Dear colleague,

Your pinholed crust can be treated as a covering problem: each pinhole starts a growing cavity in the soft resist, and the resist is cleared where at least one cavity has arrived. The seven problems below lead from a single cavity to a strip time in ozonated water.

These premises hold throughout. The crust is a flat sheet that neither dissolves nor moves. Its pinholes are points, placed independently and uniformly with mean number n per unit area on a sheet much larger than any region considered, so they form a Poisson pattern. Stripper enters all of them at time t = 0. The resist below is a uniform layer of thickness h, and its surface recedes along its own normal at speed v, the same everywhere. The speed is constant in time except in Problem 6. Depth z is counted downward from the underside of the crust, and "floor" means z = h. The logarithm ln is natural.

PROBLEM 1. When is a given point cleared?

Show that a point at the underside of the crust is cleared at time d/v, where d is its distance from the nearest pinhole, even after neighbouring cavities have merged.

Solution. Suppose that at some moment the cleared region consists of all points of the layer within a distance R of some pinhole. During a further short time δt, the liquid takes every point of the layer that lies within v δt of the cleared region.

Such a point lies within R + v δt of a pinhole, by the triangle inequality. Conversely, take a point P whose distance from a pinhole is between R and R + v δt. The straight segment from the pinhole to P stays inside the layer, because a flat layer is convex. The point of that segment at distance R from the pinhole is already cleared, and P is at most v δt away from it. So P is taken.

The cleared region therefore keeps its form while R grows at the rate v. Starting from R = 0, we have R = vt. Merging changes nothing in this rule: the cleared region is the union of the balls of radius vt around the pinholes, cut off by the layer. At the underside these balls appear as discs of radius vt, and a point is covered as soon as vt reaches d.

PROBLEM 2. How far away is the nearest pinhole?

Find the probability that no pinhole lies within a distance r of a chosen point, and the mean distance to the nearest one.

Solution. Put N pinholes independently and uniformly on an area A = N/n that contains the disc of radius r. One pinhole misses the disc with probability 1 − πr²/A. Write m = πnr², the mean number of pinholes in the disc. Then πr²/A = m/N, and all N pinholes miss with probability

(1 − m/N)^N.

Let N and A grow together at fixed n. The limit is

P(no pinhole within r) = exp(−m) = exp(−πnr²).

This is also the probability that the nearest distance d exceeds r. Minus its derivative is the probability density of d:

p(r) = 2πnr exp(−πnr²).

The mean distance follows by integration:

⟨d⟩ = ∫₀^∞ r p(r) dr = 1/(2√n).

With Problem 1, the mean time at which a point of the underside is cleared is 1/(2v√n).

PROBLEM 3. The uncleared fraction and the strip time

Find the expected uncleared area fraction u(t) at the underside, check it by counting the moving edges, and find the time at which it has fallen to a target f, with 0 < f < 1.

Solution. Assign to each point the value 1 if it is uncleared and 0 if it is cleared. The uncleared fraction of any inspected field is the average of these values over the field. Its expectation is the average of the probabilities, and these are equal at all points. Setting r = vt in Problem 2 gives

u(t) = exp(−πnv²t²).

Now the check. Per unit area there are on average n circles of radius vt, with a total length 2πnvt. A piece of circle is a live edge if no other cavity covers it. Since the pinholes are independent, the presence of one does not alter the pattern of the others, so a piece is live with probability u. The live edge length per unit area is 2πnvt·u, and each edge advances at speed v:

du/dt = −v · 2πnvt · u.

With u(0) = 1, this integrates to the same exponential. The two factors explain the course of the strip: growing circles speed it up, and overlap slows it down. The clearing rate is proportional to t exp(−πnv²t²). It peaks at t = 1/(v√(2πn)), when the fraction 0.607 is still uncleared.

Setting u = f and taking logarithms gives πnv²t² = ln(1/f), so

t_f = √[ln(1/f)/(πn)] / v.

It is useful to name the disc radius at which the target is met:

a_f = √[ln(1/f)/(πn)],  t_f = a_f/v.

Replacing f by f² doubles the logarithm and so multiplies the time by √2. Doubling v halves the time, while doubling n divides it by √2.

PROBLEM 4. What changes at the floor?

Every point of the resist above the floor is nearer to each pinhole than the floor point beneath it, so the soft resist is fully cleared when the floor is clear. Find the expected uncleared fraction at z = h and the corresponding strip time. Then show how floor data yield n and v separately.

Solution. A ball of radius vt centred on a pinhole reaches the floor when vt = h. After that it cuts the floor in a disc with radius √(v²t² − h²). The centres of these discs have the same Poisson pattern as the pinholes, so Problem 2 gives

u_h(t) = 1 for vt < h,
u_h(t) = exp[−πn(v²t² − h²)] for vt ≥ h.

The target f is met when the disc radius equals a_f, hence when v²t² = h² + a_f². The floor time is

t_h = √(h² + a_f²) / v.

For h → 0 it returns to the t_f of Problem 3. Because √(h² + a_f²) < h + a_f, the floor lags behind the underside by less than h/v, the time needed to dissolve straight down through the layer.

For your plots, take the logarithm after the cavities have reached the floor:

ln(1/u_h) = B t² − C,  with B = πnv² and C = πnh².

A plot against t² is a straight line. With h known, its slope B and its offset C give

n = C/(πh²),  v = h √(B/C).

At the underside the offset vanishes, and the same plot gives the product nv² but not its two factors.

PROBLEM 5. How large a field should you inspect?

The formulas give an expected fraction, whereas one inspected field gives one random value U. Bound the relative standard deviation of U for a square field of side S in a plane where the discs have radius a.

Solution. Two points a distance d apart are both uncleared if no pinhole falls into the union of the two discs of radius a drawn around them. With s = d/a, the overlap of these discs has the area a²L(s), where

L(s) = 2 arccos(s/2) − (s/2)√(4 − s²) for s < 2,

and L = 0 for s ≥ 2. The union has the area 2πa² − a²L. With m = πna² and u = exp(−m), the probability that both points are uncleared is

exp(−2m + mL/π) = u² exp(mL/π).

Subtracting u² gives the covariance of the two point values, which is never negative. The variance of U is this covariance averaged over all pairs of points in the field. For each first point, let the second one range over the whole plane instead of the field. This adds no negative term, so

Var U ≤ u² (a²/S²) J(m),
J(m) = ∫₀² 2πs [exp(mL(s)/π) − 1] ds.

The relative standard deviation is therefore at most (a/S)√J(m). To keep it at or below a chosen value ε, it suffices to take

S = a √J(m) / ε.

At the target, a = a_f and m = ln(1/f), both at the underside and at the floor. The same field size therefore serves for either plane.

PROBLEM 6. What if the ozone decays?

Suppose the front speed is proportional to the concentration of dissolved ozone. The concentration is uniform in the liquid and decays at a rate k without being renewed, and consumption by the resist is left out. Then v(t) = v₀ exp(−kt). Find the floor time and the condition for reaching the target at all.

Solution. The argument of Problem 1 needs a speed that is the same everywhere at each moment, but it does not need a constant one. The ball radius becomes

R(t) = ∫₀^t v₀ exp(−kt′) dt′ = (v₀/k)[1 − exp(−kt)].

It replaces vt in the earlier formulas for the uncleared fraction. The floor target requires R = ρ, with ρ = √(h² + a_f²). Solving for the time gives

t_k = −(1/k) ln(1 − kρ/v₀).

This time is finite if k < v₀/ρ. Otherwise R never reaches ρ, because it stays below v₀/k. If v₀/k > h, the uncleared floor fraction tends to

u_∞ = exp[−πn(v₀²/k² − h²)],

and longer immersion cannot take it below this value. For k → 0, t_k tends to ρ/v₀, the result for constant speed.

PROBLEM 7. Plasma-pinholed crust in ozonated water

A plasma has opened pinholes in the crust, and the wafer is then immersed in ozonated water. Take a model resist 1000 nm thick, an assumed pinhole density n = 5 × 10⁶ cm⁻² and an assumed front speed v = 10 nm/s. Fresh ozonated water first keeps the speed constant at every front.

(a) Find the strip times for uncleared fractions of 0.1, 0.01 and 0.001.
(b) For the target 0.01, compare doubling n with doubling v.
(c) Find a field size that keeps the relative standard deviation at or below 0.1 at this target.
(d) Stop the supply of fresh water at t = 0 and let the ozone decay at an assumed rate k = 0.001 s⁻¹. Find the new floor time for the target 0.01.

Solution. (a) For f = 0.01, the required disc radius is

a_f = √[ln(1/f)/(πn)] = 5410 nm.

Dividing by v gives the underside time, and t_h = √(h² + a_f²)/v gives the floor time. The three targets yield:

f = 0.1: underside 383 s, floor 396 s
f = 0.01: underside 541 s, floor 551 s
f = 0.001: underside 663 s, floor 671 s

Set your process time by the floor column.

(b) Doubling n halves a_f² but leaves h² as it is, so the floor time becomes √(h² + a_f²/2)/v = 396 s. Doubling v halves the whole time, to 275 s. In this model the faster chemistry gains more than the second set of pinholes.

(c) With m = ln(1/f), the integral of Problem 5 is J = 67.3. A square field of side S = 0.0444 cm is sufficient.

(d) The balls must reach the radius ρ = 5510 nm. The decay rate must therefore stay below v₀/ρ = 0.00182 s⁻¹, with v₀ equal to the speed above. The assumed rate meets this condition, and the floor time becomes

t_k = 800 s,

compared with 551 s in renewed water. At twice the assumed decay rate the condition fails: the uncleared floor fraction levels off at 0.0231, above the target of 0.01. More time in the same bath would then not finish the strip. A renewed ozone supply, or a second plasma step that opens more pinholes, would lower the limit.

At the assumed decay rate the uncleared floor fraction falls through the target, whereas at twice that rate it flattens out above it. The fraction is plotted on a logarithmic scale against the time since the supply stopped, for k = 0.001 s⁻¹ and k = 0.002 s⁻¹, with h = 1000 nm, n = 5 × 10⁶ cm⁻² and v₀ = 10 nm/s held fixed. The horizontal line marks the target f = 0.01.

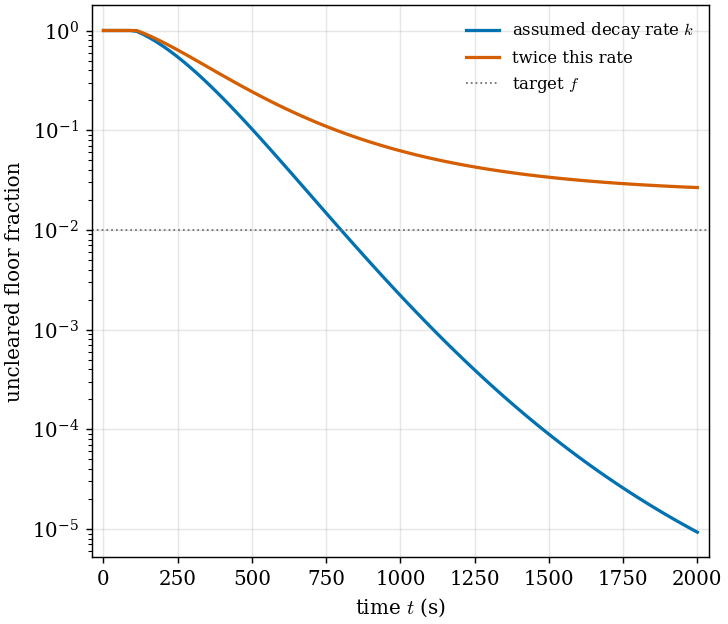

